Appendix. Response of neighbourhood residuals to changes in etch, scatter and probing

A.1 Residual variance

Let X be the reading of a die, with variance σ², and let Ȳ be the mean reading of m ≥ 2 neighbours. Averages ⟨ ⟩ run over defect-free dies, and all means and second moments are taken as known. Define r and D > 0 by Cov(X, Ȳ) = rσ² and Var Ȳ = Dσ².

If each neighbour has variance σ² and correlates r with the die and q with every other neighbour, Var Ȳ collects m variances and m(m − 1) covariances, so that

D = [1 + (m − 1)q]/m.   (1)

For inequivalent neighbours, (1) defines an effective q. The residual with equal weights b/m on the neighbours is Z = (X − ⟨X⟩) − b(Ȳ − ⟨Ȳ⟩). Completing the square gives

Var Z = σ²(1 − 2br + b²D) = σ²[1 − r²/D + D(b − r/D)²].   (2)

The best weight is therefore b* = r/D, and it leaves the variance

σ*² = σ²{1 − mr²/[1 + (m − 1)q]}.   (3)

Simple mean subtraction, b = 1, leaves σ₁² = σ²(1 − 2r + D). This is smaller than σ² if and only if

r > [1 + (m − 1)q]/(2m).   (4)

A.2 Model of a trench MOSFET wafer

Let the trench depth at distance ρ from the wafer centre be h = h₀ + Hρ²/a², where H is the etch bow. Die centres are treated as uniformly distributed over a disc of radius a. The wafer and its profile extend far enough beyond this disc for each die to have a complete neighbourhood. The on-resistance is taken to be

R = R₀ + κ(h − h₀) + ε,

with constant sensitivity κ. The local scatter ε is Gaussian with zero mean and variance s², independent of position and from die to die. Since ρ²/a² is the fraction of the disc area inside ρ, it is uniform between 0 and 1. The etch thus contributes the variance V = (κH)²/12.

The neighbours of a die at position x lie at displacements d that sum to zero. Averaging |x + d|² = ρ² + 2x·d + d² over them removes the cross term. Hence Ȳ contains the same etch term as X, apart from a constant that the centring in Z removes.

Each touchdown of the probe card adds to all its readings a common, independent Gaussian offset with zero mean and variance t². The neighbours are read in one touchdown. The die is read either in that touchdown (η = 1) or in another (η = 0). Adding the independent contributions gives

σ² = V + s² + t²,   rσ² = V + ηt²,   Dσ² = V + t² + s²/m,   (5)

and (1) yields qσ² = V + t². Mean subtraction then leaves

σ₁² = s²(1 + 1/m) + 2(1 − η)t².   (6)

Without probe offsets, and with λ = V/s², one has r = q = λ/(1 + λ) and

b* = mλ/(1 + mλ),   σ*² = s²(1 + b*/m),   (7)

σ*²/σ₁² = 1 − 1/[(m + 1)(1 + mλ)].   (8)

For λ > 0 it follows that s < σ* < σ₁. Condition (4) becomes λ > 1/m, or

|H| > H_c = (s/|κ|)√(12/m).   (9)

The screen rejects a die whose residual with b = 1 exceeds kσ₁, the limit being reset whenever σ₁ changes. The etch term cancels in this residual, which is therefore Gaussian. With Φ the standard normal distribution function, a good die is rejected with probability Φ(−k). A die whose resistance a defect raises by δ, among defect-free neighbours, escapes with probability

P = Φ(k − δ/σ₁).   (10)

A.3 Question

The baseline has the assumed parameters κ = 0.100 mΩ/nm, H = 60 nm, s = 1.0 mΩ, δ = 5.0 mΩ and t = 0, so all results belong to the model. The neighbourhood is the rest of a 3 × 3 block, m = 8. The limit is set at k = 3, which rejects 0.135 % of good dies. These values give λ = 3.00.

Predict the sign and size of the response of σ, σ₁, σ* and P when, one change at a time,

(a) the etch bow is doubled;
(b) the bow is reduced to 10 nm;
(c) the local scatter s is halved;
(d) the neighbourhood is enlarged to a 5 × 5 block, m = 24;
(e) probe offsets of assumed size t = s appear, with the die read in a separate touchdown;
(f) the same offsets appear, with the whole block read in one touchdown.

A.4 Prediction by reasoning

(a) V is quadrupled, so σ grows by the factor √[(1 + 4λ)/(1 + λ)], which is less than 2. Equation (6) does not contain V, so σ₁ and P stay fixed. The weight b* rises, and σ* rises with it. Because σ* remains below σ₁, its rise is less than the baseline gap of 0.22 %.

(b) Again σ₁ and P stay fixed, while σ falls towards s. The new bow lies below H_c = 12.2 nm. Subtraction now adds more variance through the scatter of the neighbours, s²/m, than it removes with V, so σ₁ exceeds σ. The best weight drops below 1/2. Since σ* remains above s, it falls by less than 5.5 %.

(c) Halving s quadruples λ, as in (a). The correlations and the weight are those of (a), and all three standard deviations are half those of (a). Thus σ₁ halves, σ* falls by slightly less than half, and σ falls by a smaller fraction because V is untouched. The ratio δ/σ₁ doubles and P falls.

(d) The raw variance does not depend on m. By (6), σ₁ is multiplied by √(25/27), so P falls. The ratio (8) increases with m, so σ* falls by a smaller fraction than σ₁. No number of neighbours takes either below s.

(e) The offsets add t² to σ² and to the variance of Ȳ, but nothing to the covariance. Hence r and b* fall while q rises. The two independent offsets add 2t² to σ₁², which multiplies σ₁ by 5/3 and raises P. In σ*² = σ² − (rσ²)²/(Dσ²) the first term grows by t² and the subtracted term shrinks. Therefore σ* lies between 1.46 mΩ and the new σ₁. By (4) and (5), subtraction still helps as long as t < √(V − s²/m) = 1.70 mΩ, which holds here.

(f) An offset shared by the whole block enters (5) as an addition to V. The raw spread rises as in (e), but σ₁ and P stay fixed, and the rise of σ* obeys the bound found in (a).

A.5 Calculation

Inserting (5) into (1)–(3) and (10) gives the following values, with standard deviations in mΩ.

Case   r       q       b*      σ       σ₁      σ*      P
base   0.750   0.750   0.960   2.000   1.061   1.058   0.0433
(a)    0.923   0.923   0.990   3.606   1.061   1.060   0.0433
(b)    0.077   0.077   0.400   1.041   1.061   1.025   0.0433
(c)    0.923   0.923   0.990   1.803   0.530   0.530   6.5 × 10⁻¹¹
(d)    0.750   0.750   0.986   2.000   1.021   1.020   0.0288
(e)    0.600   0.800   0.727   2.236   1.768   1.679   0.568
(f)    0.800   0.800   0.970   2.236   1.061   1.059   0.0433

In (a), σ rises by 80.3 % and σ* by 0.17 %. The remaining fraction σ*²/σ² drops from 0.280 to 0.0864 with no change in P, so a larger variance reduction need not mean fewer escapes.

In (b), σ* falls by 3.2 %. The correlation r is below the threshold (4), here 0.096. Simple subtraction leaves a spread 1.9 % above the raw one, whereas the best weight leaves one 1.6 % below it.

The etch bow H is varied in the figure, which shows the three standard deviations for κ = 0.100 mΩ/nm, s = 1.0 mΩ, m = 8 and t = 0. The raw spread σ grows with the bow and crosses the constant σ₁ at H_c = 12.2 nm, so simple subtraction helps only to the right of this point. The best weight never does worse than either, with σ* starting from σ = s at H = 0 and rising towards σ₁ from below.

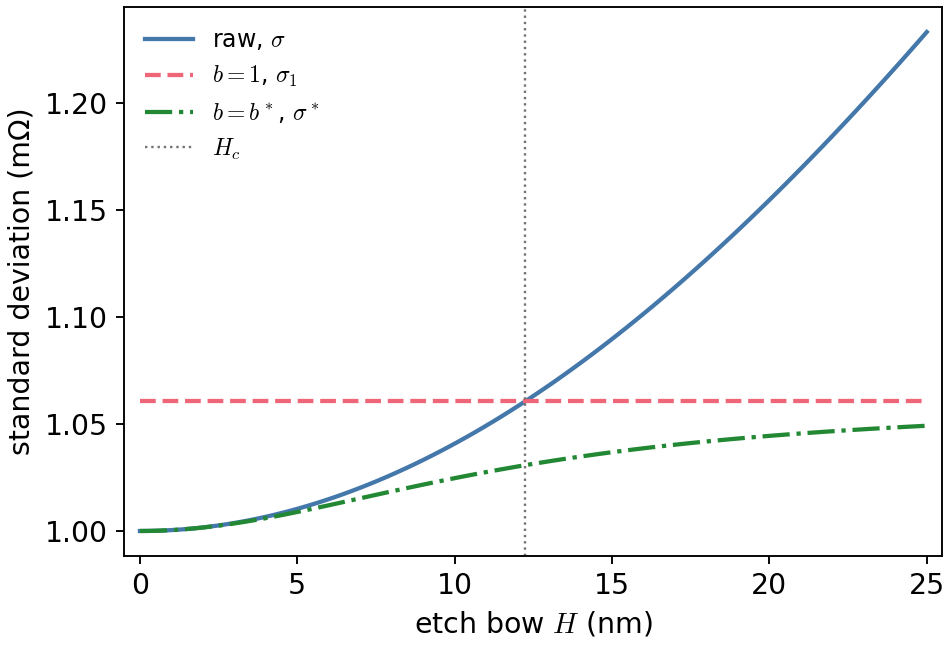

In (c), σ falls by 9.9 % and σ* by 49.9 %. In (d), tripling the number of neighbours lowers σ₁ by 3.8 % and σ* by 3.6 %. Of the six changes, halving the local scatter lowers P the most.

Cases (e) and (f) have the same σ and q and differ in r. With separate touchdowns σ* rises by 58.6 %, and 56.8 % of the defective dies escape. With a shared touchdown σ* rises by 0.054 %, and the escapes remain at the baseline value of 4.33 %.